# Does the series-capacitor pull-in formula hold for a MOS capacitor?

I drive a parallel-plate silicon positioning stage (area $A$, gap $g$, spring constant $k$, $C_0=\varepsilon_0A/g$) through a series capacitor $C_s$, with a parasitic $C_p$ across the plates. The instability should occur at the displacement

$$x=\frac g3\left(1+\frac{C_0}{C_s+C_p}\right),$$

so the whole gap is stable when $C_s+C_p\le C_0/2$. My series element is a MOS capacitor biased into depletion. If I insert its oxide capacitance $C_{ox}$ for $C_s$, how far off will I be?

## Answer

The formula assumes that the series element's voltage is proportional to its charge. Depletion breaks that assumption and lengthens the stable travel.

**Where the assumption enters**

Take rigid plates without fringing fields, a linear spring, constant $C_p$, a quasi-static drive $V>0$, and no net charge on the node between stage and capacitor. Put $u=x/g$ and $Q_0=\sqrt{2\varepsilon_0Akg}$.

The force balance $kx=Q_a^2/(2\varepsilon_0A)$ gives the plate charge $Q_a=Q_0\sqrt u$. The plate voltage is $V_a=Q_a(1-u)/C_0$, so the series element carries

$$Q=Q_a+C_pV_a=Q_0\sqrt u\left[1+\frac{C_p}{C_0}(1-u)\right].\tag1$$

Let its voltage be $V_s(Q)$ and its differential capacitance $C_d=(dV_s/dQ)^{-1}>0$. Differentiating $V=V_a+V_s$ gives

$$\frac{dV}{du}=\frac{Q_0}{2C_0C_d\sqrt u}\left[C_0-(3u-1)(C_d+C_p)\right].$$

At fixed position the electrostatic force grows with $V$, so equilibrium is stable where $dV/du>0$. Pull-in occurs at

$$u=\frac13\left(1+\frac{C_0}{C_d(Q)+C_p}\right).\tag2$$

Your formula follows on setting $C_d=C_s$, a constant.

**The first correction**

Take a p-type substrate with acceptor density $N$ and permittivity $\varepsilon$, gate area $S$, zero flat-band voltage, and the depletion approximation without inversion charge. With elementary charge $q$, the depleted width is $w=Q/(qNS)$ and the band bending is $\psi=qNw^2/(2\varepsilon)$. Then $V_s=Q/C_{ox}+\psi$, and

$$\psi=\frac{Q^2}{2C_{ox}Q_*},\qquad C_d=\frac{C_{ox}}{1+Q/Q_*},\qquad Q_*=\frac{qN\varepsilon S^2}{C_{ox}}.$$

Let $u_0<1$ be the pull-in point for $C_d=C_{ox}$, and define $\eta=Q(u_0)/Q_*$. To first order in $\eta$, $C_d=C_{ox}(1-\eta)$, and (2) shifts by

$$\boxed{\;\delta x=\frac g3\,\frac{C_0C_{ox}}{(C_{ox}+C_p)^2}\,\eta\;}$$

Because the uncorrected $V(u)$ is stationary at $u_0$, the pull-in voltage rises to first order by $\psi$ evaluated at $Q(u_0)$.

**The whole-gap condition**

For $1/3<u\le1$, equation (1) gives $d\ln Q/du\le1/(2u)$, hence $d\ln C_d/du>-1/(2u)$, while $d\ln(3u-1)/du>1/u$. The product $(3u-1)(C_d+C_p)$ therefore increases with $u$, and it suffices to check $u=1$, where $Q=Q_0$. The whole gap is stable when

$$\frac{C_{ox}}{1+Q_0/Q_*}+C_p\le\frac{C_0}{2}.\tag3$$

**Size for a model stage**

Assume $A=$ 10000 µm², $g=$ 2 µm, $k=$ 0.2 N/m, $C_p=$ 10 fF, $C_{ox}=$ 20 fF, $S=$ 200 µm² and $N=$ 10¹⁷ cm⁻³. For silicon, $\varepsilon/\varepsilon_0=$ 11.7 (compiled value at 300 K, Ioffe Institute). Then $C_0=$ 44.3 fF and $\eta=$ 0.0757, with $\psi=$ 0.476 V at $u_0$.

| Treatment | Stable travel (µm) | Pull-in voltage (V) |
|---|---|---|
| Constant $C_{ox}$ | 1.650 | 13.520 |
| First order in $\eta$ | 1.700 | 13.996 |
| Numerical root of (1) and (2) | 1.699 | 14.000 |

In this model, inserting $C_{ox}$ underestimates the travel by 49.7 nm to first order, or 2.5% of the gap; the numerical root gives 48.9 nm. With $N$ and $S$ held fixed, (3) raises the largest oxide capacitance that stabilises the whole gap from 12.1 fF to 12.8 fF.

The drive voltage $V=V_a+V_s$ that balances the model stage at displacement $x$ is plotted over the second half of the gap, for a constant $C_{ox}=$ 20 fF and for the depleted MOS capacitor, with all other parameters as above. Each curve peaks at pull-in, and the falling branch beyond the peak is unstable. The curves differ by the band bending $\psi$, which grows with the charge and so moves the peak from 1.650 µm and 13.52 V to 1.699 µm and 14.00 V.

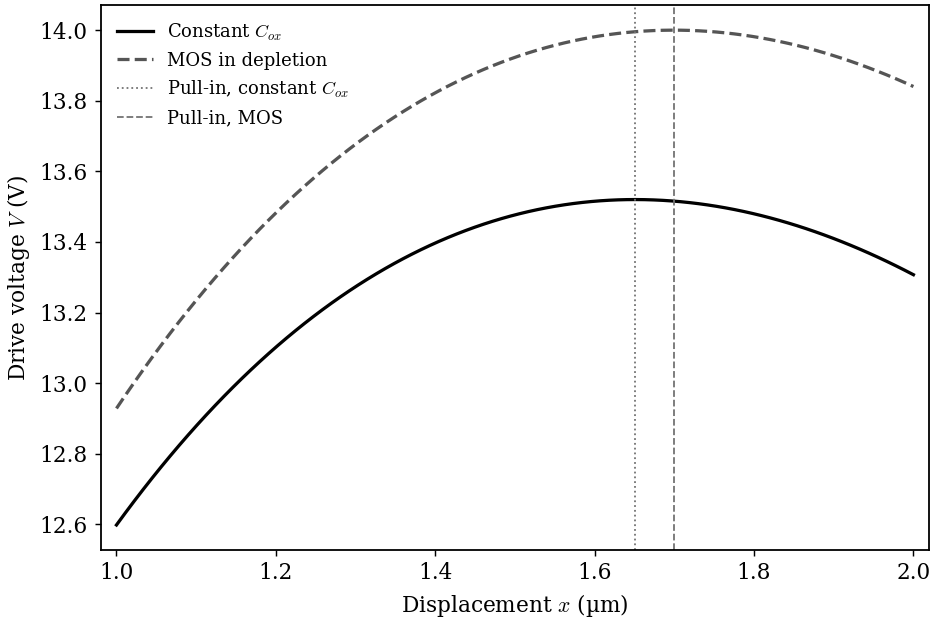

